\section*{Square-well model of inversion doubling in ammonia}

\subsection*{Premises and notation}

\textbf{P1.} The three hydrogen atoms, each of mass $m_{\mathrm H}$, form a rigid equilateral triangle, and the nitrogen atom, of mass $m_{\mathrm N}$, lies on its threefold axis. Triangle and nitrogen atom move along this axis without rotating. The coordinate $x$ is the signed distance of the nitrogen atom from the plane of the triangle, so that inversion is the reflection $x\to-x$.

\textbf{P2.} The motion obeys the nonrelativistic Schr\"odinger equation. The potential consists of two wells of width $a$, separated by a barrier of width $d$ and height $V_0>0$ and closed by impenetrable walls at $x=\pm b$, where $b=a+d/2$:
\begin{equation}
V(x)=\begin{cases}
V_0, & |x|<d/2,\\
0, & d/2<|x|<b,\\
\infty, & |x|>b.
\end{cases}
\label{eq:potential}
\end{equation}

\textbf{P3.} Replacing the three hydrogen atoms by deuterium atoms, of mass $m_{\mathrm D}>m_{\mathrm H}$, leaves $V_0$, $a$ and $d$ unchanged.

Energies are measured from the bottom of the wells, and $h=2\pi\hbar$. The mass $\mu$ is defined by
\begin{equation}
\mu=\frac{3m_{\mathrm H}m_{\mathrm N}}{3m_{\mathrm H}+m_{\mathrm N}}.
\label{eq:mu}
\end{equation}
For $0<E<V_0$ put
\begin{equation}
k=\frac{\sqrt{2\mu E}}{\hbar},\qquad
K=\frac{\sqrt{2\mu(V_0-E)}}{\hbar},\qquad
k_0=\frac{\sqrt{2\mu V_0}}{\hbar}.
\label{eq:wavenumbers}
\end{equation}
Since $k^2+K^2=k_0^2$, there is an angle $\theta$ between $0$ and $\pi/2$ with $\sin\theta=k/k_0$ and $\cos\theta=K/k_0$. Both $K$ and $\theta$ are regarded as functions of $k$. The parity is $\sigma=+1$ for even states and $\sigma=-1$ for odd states, written $\pm$ in subscripts, and
\begin{equation}
\tau_+=\tanh\frac{Kd}{2},\qquad \tau_-=\coth\frac{Kd}{2}.
\label{eq:tau}
\end{equation}

\subsection*{Statement}

\textbf{1. Doublets.} The levels of parity $\sigma$ below the top of the barrier are the solutions of
\begin{equation}
\Phi_\sigma(k)\equiv ka+\arctan\frac{k}{K\tau_\sigma}=n\pi,\qquad n=1,2,\dots
\label{eq:levels}
\end{equation}
If
\begin{equation}
k_0a+\arctan\frac{k_0d}{2}>n\pi,
\label{eq:exist}
\end{equation}
there is one solution $E_{n\sigma}$ of each parity for that $n$, and $E_{n+}<E_n<E_{n-}$. Here $E_n$, with wave numbers $k_n$ and $K_n$, is independent of $d$ and is the solution of
\begin{equation}
\Phi_0(k)\equiv ka+\arcsin\frac{k}{k_0}=n\pi.
\label{eq:single}
\end{equation}
The pair $E_{n\pm}$ is called the inversion doublet with umbrella quantum number $v_2=n-1$. Its splitting is $\Delta E=E_{n-}-E_{n+}$, and its inversion frequency is $\nu=\Delta E/h$.

\textbf{2. Splitting for a thick barrier.} Let $\mu$, $V_0$, $a$ and $n$ be fixed, with $k_0a>(n-\tfrac12)\pi$. As $d\to\infty$,
\begin{equation}
\Delta E=A_n e^{-K_nd}\left[1+O\!\left(K_nd\,e^{-K_nd}\right)\right],\qquad
A_n=\frac{8E_n\,(1-E_n/V_0)}{1+K_na}.
\label{eq:split}
\end{equation}
The frequency is thus $E_ne^{-K_nd}/h$ times a factor that, to leading order, depends on the mass, the well and the level but not on $d$.

\textbf{3. Motion.} Let \eqref{eq:exist} hold, and let $\psi_\pm$ be the real normalised eigenfunctions of the doublet, both positive next to the right wall. For the initial state $\Psi(x,0)=(\psi_++\psi_-)/\sqrt2$, the probability of return to that state and the probability of finding $x>0$ are
\begin{equation}
P_{\mathrm{ret}}(t)=\cos^2\frac{\Delta E\,t}{2\hbar},\qquad
P_{\mathrm R}(t)=\frac12+S\cos\frac{\Delta E\,t}{\hbar},
\label{eq:motion}
\end{equation}
where $S=\int_0^b\psi_+\psi_-\,dx$ satisfies $0<S\le\tfrac12$. As $d\to\infty$, $S\to\tfrac12$, so that the initial state becomes localised on the right.

\textbf{4. Isotope effect.} Let the subscripts H and D denote the quantities of the same doublet $n$ for the two masses, and let the condition of statement 2 hold for hydrogen. Then $K_{\mathrm D}>K_{\mathrm H}$, and as $d\to\infty$
\begin{equation}
\ln\frac{\nu_{\mathrm H}}{\nu_{\mathrm D}}
=(K_{\mathrm D}-K_{\mathrm H})\,d+\ln\frac{A_{\mathrm H}}{A_{\mathrm D}}
+O\!\left(K_{\mathrm H}d\,e^{-K_{\mathrm H}d}\right).
\label{eq:isotope}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: reduction to one coordinate.}
Let $z_{\mathrm N}$ and $z_{\mathrm P}$ be the axial positions of the nitrogen atom and of the hydrogen plane, so that $x=z_{\mathrm N}-z_{\mathrm P}$. With the total mass $M=3m_{\mathrm H}+m_{\mathrm N}$ and the centre of mass $Z$,
\begin{equation}
z_{\mathrm N}=Z+\frac{3m_{\mathrm H}}{M}\,x,\qquad
z_{\mathrm P}=Z-\frac{m_{\mathrm N}}{M}\,x .
\end{equation}
By P1 the three hydrogen atoms share the velocity $\dot z_{\mathrm P}$. The cross terms in the kinetic energy cancel, leaving
\begin{equation}
\tfrac12m_{\mathrm N}\dot z_{\mathrm N}^2+\tfrac32m_{\mathrm H}\dot z_{\mathrm P}^2
=\tfrac12M\dot Z^2+\tfrac12\mu\dot x^2 ,
\end{equation}
with $\mu$ given by \eqref{eq:mu}. The potential does not depend on $Z$, so the centre of mass separates, and the internal motion obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}\psi''+V(x)\psi=E\psi,\qquad \psi(\pm b)=0.
\label{eq:schrodinger}
\end{equation}
The steps of $V$ at $\pm d/2$ are finite, so $\psi$ and $\psi'$ are continuous there. Every eigenvalue is positive, because $V\ge0$ and the mean kinetic energy is positive.

\paragraph{Step 2: matching.}
Since $V(-x)=V(x)$, the eigenfunctions can be chosen even or odd, and it suffices to solve \eqref{eq:schrodinger} for $x\ge0$. In the barrier $\psi''=K^2\psi$, whose even and odd solutions are $f_+=\cosh Kx$ and $f_-=\sinh Kx$. In the well $\psi''=-k^2\psi$, and the solution that vanishes at $b$ is $\sin k(b-x)$. Joining them continuously at $x=d/2$, where $b-x=a$, gives
\begin{equation}
\psi_\sigma(x)=B_\sigma\times\begin{cases}
\sin(ka)\,f_\sigma(x)/f_\sigma(d/2), & 0\le x\le d/2,\\
\sin k(b-x), & d/2\le x\le b.
\end{cases}
\label{eq:psi}
\end{equation}
The sign convention of statement 3 is $B_\sigma>0$. Because $f_\sigma'/f_\sigma=K\tau_\sigma$ at $d/2$, continuity of the derivative requires
\begin{equation}
K\tau_\sigma\sin ka+k\cos ka=0.
\label{eq:match}
\end{equation}
Define $\varphi_\sigma=\arctan[k/(K\tau_\sigma)]$, which lies between $0$ and $\pi/2$. The left side of \eqref{eq:match} equals $(k^2+K^2\tau_\sigma^2)^{1/2}\sin(ka+\varphi_\sigma)$. It vanishes when the positive angle $ka+\varphi_\sigma$ is a multiple of $\pi$, which is \eqref{eq:levels}.

For a single well next to an infinitely thick barrier, the solution in the barrier is proportional to $e^{Kx}$, with logarithmic derivative $K$. Then $\tau_\sigma$ is replaced by $1$ and $\varphi_\sigma$ by $\theta$. Equation \eqref{eq:single} therefore gives the levels of one isolated well.

\paragraph{Step 3: existence and order of the levels.}
With $u=Kd/2$, the product $K\tau_\sigma$ equals $2/d$ times $u\tanh u$ or $u\coth u$. The first is a product of positive increasing functions. The second increases because
\begin{equation}
\frac{d}{du}(u\coth u)=\frac{\sinh2u-2u}{2\sinh^2u}>0\qquad(u>0).
\end{equation}
As $k$ rises, $K$ falls, so $k/(K\tau_\sigma)$ rises. Hence $\Phi_+$ and $\Phi_-$, like $\Phi_0$, increase continuously and strictly from the value $0$ at $k=0$, and each takes the value $n\pi$ at most once.

As $k\to k_0$, one has $K\tau_+\to0$ and $K\tau_-\to2/d$. Thus $\Phi_+$ and $\Phi_0$ tend to $k_0a+\pi/2$, while $\Phi_-$ tends to the smaller value $k_0a+\arctan(k_0d/2)$. Under condition \eqref{eq:exist} all three functions pass through $n\pi$, by the intermediate value theorem. Finally, $\tau_+<1<\tau_-$ implies
\begin{equation}
\Phi_+(k)>\Phi_0(k)>\Phi_-(k)\qquad(0<k<k_0).
\end{equation}
The largest function reaches $n\pi$ first, so the roots satisfy $k_{n+}<k_n<k_{n-}$. This proves statement 1.

\paragraph{Step 4: the phase added by the second well.}
Put $\eta=\sigma e^{-Kd}$. Both cases of \eqref{eq:tau} then read $\tau_\sigma=(1-\eta)/(1+\eta)$, and $\tan\varphi_\sigma=\tan\theta\,(1+\eta)/(1-\eta)$. Consequently $\varphi_\sigma$ is the argument of the complex number
\begin{equation}
(1-\eta)\cos\theta+i(1+\eta)\sin\theta=e^{i\theta}\left(1-\eta e^{-2i\theta}\right).
\end{equation}
Since $|\eta|<1$, the logarithm of the last factor has a convergent power series in $\eta$. Its imaginary part gives
\begin{equation}
\Phi_\sigma=\Phi_0+\delta_\sigma,\qquad
\delta_\sigma=\sum_{m=1}^{\infty}\frac{\eta^m}{m}\sin2m\theta,\qquad
|\delta_\sigma|\le-\ln\left(1-e^{-Kd}\right).
\label{eq:series}
\end{equation}
Subtracting \eqref{eq:single} from \eqref{eq:levels} turns the level condition into
\begin{equation}
\Phi_0(k_{n\sigma})-\Phi_0(k_n)=-\delta_\sigma(k_{n\sigma}),\qquad
\Phi_0'(k)=a+\frac1K>a .
\label{eq:shiftcondition}
\end{equation}

\paragraph{Step 5: the thick-barrier limit.}
The condition $k_0a>(n-\tfrac12)\pi$ ensures that $k_n$ exists and that \eqref{eq:exist} holds for sufficiently large $d$. Choose a closed interval inside $(0,k_0)$ with $k_n$ in its interior, and let $K_*>0$ be the least value of $K$ on it. By \eqref{eq:series}, $\delta_\sigma=O(e^{-K_*d})$ uniformly on this interval. For large $d$ the function $\Phi_\sigma-n\pi$ therefore changes sign there, and the interval contains $k_{n\sigma}$.

The mean value theorem applied to \eqref{eq:shiftcondition} gives $|k_{n\sigma}-k_n|\le|\delta_\sigma|/a=O(e^{-K_*d})$. It follows that $[K(k_{n\sigma})-K_n]\,d\to0$, so the ratio of $e^{-K(k_{n\sigma})d}$ to $\varepsilon=e^{-K_nd}$ tends to $1$. The same inequality now yields the sharper bound $k_{n\sigma}-k_n=O(\varepsilon)$, and with it
\begin{equation}
e^{-K(k_{n\sigma})d}=\varepsilon\left[1+O(K_nd\,\varepsilon)\right].
\label{eq:exponent}
\end{equation}
Expand the left side of \eqref{eq:shiftcondition} to first order in $k_{n\sigma}-k_n$, and keep the term $m=1$ of \eqref{eq:series} on the right. The omitted terms are $O(\varepsilon^2)$. With \eqref{eq:exponent} and $\sin2\theta=2kK/k_0^2$,
\begin{equation}
\left(a+\frac1{K_n}\right)(k_{n\sigma}-k_n)
=-\sigma\,\frac{2k_nK_n}{k_0^2}\,\varepsilon\left[1+O(K_nd\,\varepsilon)\right].
\end{equation}
From $E=\hbar^2k^2/2\mu$ one has $E_{n\sigma}-E_n=2E_n(k_{n\sigma}-k_n)/k_n+O(\varepsilon^2)$. Using $K_n^2/k_0^2=1-E_n/V_0$,
\begin{equation}
E_{n\sigma}-E_n=-\sigma\,\frac{4E_n(1-E_n/V_0)}{1+K_na}\,\varepsilon\left[1+O(K_nd\,\varepsilon)\right].
\label{eq:shift}
\end{equation}
To leading order the even level falls and the odd level rises by the same amount, $A_n\varepsilon/2$. Their difference is \eqref{eq:split}, which proves statement 2.

\paragraph{Step 6: time dependence.}
Each stationary state evolves with its own phase:
\begin{equation}
\Psi(x,t)=\frac{e^{-iE_{n+}t/\hbar}}{\sqrt2}\left[\psi_+(x)+e^{-i\Delta E\,t/\hbar}\,\psi_-(x)\right].
\label{eq:evolution}
\end{equation}
The two eigenfunctions have opposite parity and are therefore orthogonal. Hence
\begin{equation}
P_{\mathrm{ret}}=\left|\langle\Psi(0)|\Psi(t)\rangle\right|^2
=\tfrac14\left|1+e^{-i\Delta E\,t/\hbar}\right|^2=\cos^2\frac{\Delta E\,t}{2\hbar}.
\end{equation}
Each $\psi_\sigma^2$ is even and has the integral $\tfrac12$ over $0<x<b$. Integrating $|\Psi|^2$ over this half of the box gives the second formula of \eqref{eq:motion}, and the Cauchy--Schwarz inequality gives $|S|\le\tfrac12$. Both probabilities have the period $1/\nu$. After the transfer time
\begin{equation}
T=\frac{\pi\hbar}{\Delta E}=\frac1{2\nu}
\label{eq:transfer}
\end{equation}
the bracket in \eqref{eq:evolution} is $\psi_+-\psi_-$, so the state is the mirror image of the initial one, apart from a phase.

\paragraph{Step 7: localisation.}
Equation \eqref{eq:schrodinger}, written for each of the two states, gives
\begin{equation}
\left(\psi_+\psi_-'-\psi_-\psi_+'\right)'=-\frac{2\mu\,\Delta E}{\hbar^2}\,\psi_+\psi_- .
\end{equation}
Integrate from $0$ to $b$. Both functions vanish at $b$, and $\psi_-(0)=0$, so
\begin{equation}
S=\frac{\hbar^2\,\psi_+(0)\,\psi_-'(0)}{2\mu\,\Delta E}.
\label{eq:S}
\end{equation}
By \eqref{eq:levels}, $\sin ka=(-1)^{n-1}\sin\varphi_\sigma$ has the same sign for both parities. Then \eqref{eq:psi} shows that $\psi_+(0)\psi_-'(0)>0$, and so $S>0$. Integrating the square of \eqref{eq:psi} fixes the amplitudes:
\begin{equation}
\frac1{B_\sigma^2}=a-\frac{\sin2ka}{2k}
+\frac{\sin^2ka}{K}\,\frac{\sinh Kd+\sigma Kd}{\cosh Kd+\sigma},
\label{eq:norm}
\end{equation}
with $k$ and $K$ taken at the level $E_{n\sigma}$.

As $d\to\infty$, $\sin^2ka\to k_n^2/k_0^2$ and $\sin2ka\to-2k_nK_n/k_0^2$, while the last fraction in \eqref{eq:norm} tends to $1$. Therefore $B_\sigma^{-2}\to a+1/K_n$. By \eqref{eq:exponent}, the product $f_+(d/2)f_-(d/2)$ is asymptotic to $1/(4\varepsilon)$, and
\begin{equation}
\frac{\hbar^2}{2\mu}\,\psi_+(0)\,\psi_-'(0)\sim
\frac{\hbar^2}{2\mu}\,\frac{k_n^2}{k_0^2}\,\frac{4K_n\varepsilon}{a+1/K_n}
=\frac{A_n\varepsilon}{2}.
\end{equation}
Division by $\Delta E\sim A_n\varepsilon$ gives $S\to\tfrac12$, which completes statement 3.

\paragraph{Step 8: change of mass.}
Equation \eqref{eq:mu} can be written $1/\mu=1/(3m_{\mathrm H})+1/m_{\mathrm N}$, so $\mu_{\mathrm D}>\mu_{\mathrm H}$. By P3, deuteration raises $k_0$ at fixed $a$ and $V_0$, and the condition of statement 2 remains satisfied. In terms of $s=k_n/k_0=\sqrt{E_n/V_0}$, equation \eqref{eq:single} reads
\begin{equation}
k_0a\,s+\arcsin s=n\pi .
\label{eq:scaled}
\end{equation}
The left side increases with both $k_0$ and $s$, so a larger $k_0$ requires a smaller $s$. Since $K_n=k_0\sqrt{1-s^2}$,
\begin{equation}
E_{\mathrm D}<E_{\mathrm H},\qquad
\frac{K_{\mathrm D}}{K_{\mathrm H}}>\sqrt{\frac{\mu_{\mathrm D}}{\mu_{\mathrm H}}}>1 .
\end{equation}
Take the logarithm of \eqref{eq:split} for each mass and subtract. The remainder for deuterium decays faster than that for hydrogen and is absorbed in it. The result is \eqref{eq:isotope}, which proves statement 4.

For deep wells, $k_0a\to\infty$ at fixed $n$, equation \eqref{eq:scaled} gives $s\sim n\pi/(k_0a)$. Then $A_n\sim8n^2\pi^2V_0/(k_0a)^3$, which is proportional to $\mu^{-3/2}$. In this limit the prefactor term of \eqref{eq:isotope} tends to $\tfrac32\ln(\mu_{\mathrm D}/\mu_{\mathrm H})$.

\subsection*{Numerical illustration: the doublet $v_2=1$}

Take $n=2$ and the masses $m_{\mathrm H}=1.008$ amu, $m_{\mathrm D}=2.014$ amu and $m_{\mathrm N}=14.003$ amu. Energies are quoted as wave numbers $E/hc$, with $c$ the speed of light. The assumed parameters of the potential are $V_0/hc=2000$ cm$^{-1}$, $a=0.40$~\AA{} and $d=0.28$~\AA. They are chosen to put the splitting for NH$_3$ near an assumed target of 36 cm$^{-1}$, and all results below are those of this model.

The left side of \eqref{eq:exist} is $2.56\,\pi$ for NH$_3$ and $3.25\,\pi$ for ND$_3$. Both values exceed $2\pi$, so both doublets lie below the top of the barrier. Solving \eqref{eq:levels} and \eqref{eq:single} gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & NH$_3$ model & ND$_3$ model\\
\hline
$\mu$ (amu) & 2.487 & 4.221\\
$E_2/hc$ (cm$^{-1}$) & 1227.6 & 784.6\\
$E_{2+}/hc$ (cm$^{-1}$) & 1210.24 & 782.78\\
$E_{2-}/hc$ (cm$^{-1}$) & 1246.59 & 786.40\\
$\Delta E/hc$ from \eqref{eq:levels} (cm$^{-1}$) & 36.34 & 3.62\\
$K_2d$ & 2.989 & 4.884\\
$A_2/hc$ (cm$^{-1}$) & 719.7 & 478.1\\
$A_2e^{-K_2d}/hc$ (cm$^{-1}$) & 36.23 & 3.62\\
$\nu=\Delta E/h$ (THz) & 1.09 & 0.108\\
\hline
\end{tabular}
\end{center}

For both masses the leading term of \eqref{eq:split} agrees with the splitting from \eqref{eq:levels} to within 1 percent. For the NH$_3$ model, \eqref{eq:S} and \eqref{eq:norm} give $S=0.4952$. The initial state thus lies on the right with probability 0.9952, and by \eqref{eq:transfer} it turns into its mirror image after 0.459 ps.

In \eqref{eq:isotope} the exponent contributes $(K_{\mathrm D}-K_{\mathrm H})d=1.896$ and the prefactor contributes $\ln(A_{\mathrm H}/A_{\mathrm D})=0.409$. Their sum is 2.305, against $\ln(\nu_{\mathrm H}/\nu_{\mathrm D})=2.308$ from the roots of \eqref{eq:levels}. Deuteration lowers the inversion frequency of this model doublet by a factor of 10.1, and the larger part of the logarithm comes from the exponent.

The barrier width $d$ is varied in the figure at fixed $V_0/hc=2000$ cm$^{-1}$ and $a=0.40$ Å, and the splitting of the doublet $n=2$ from \eqref{eq:levels} is compared with the leading term of \eqref{eq:split} for both masses. On the logarithmic scale the leading terms are straight lines of slopes $-K_{\mathrm H}$ and $-K_{\mathrm D}$, which the exact splittings follow closely; the NH$_3$ curve meets the assumed target near $d=0.28$ Å. The ND$_3$ line is the steeper one, so the ratio $\nu_{\mathrm H}/\nu_{\mathrm D}$ grows with the width of the barrier, as \eqref{eq:isotope} states.

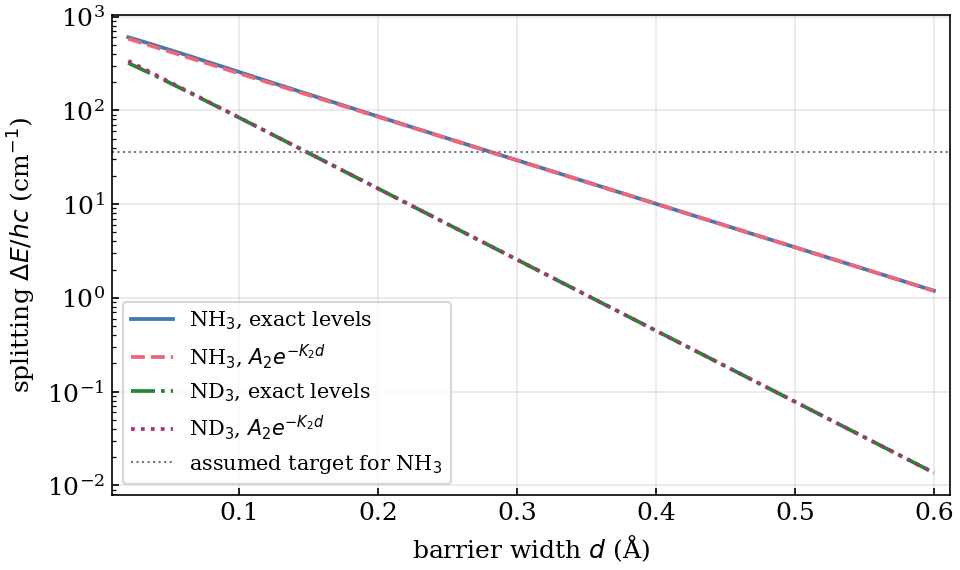

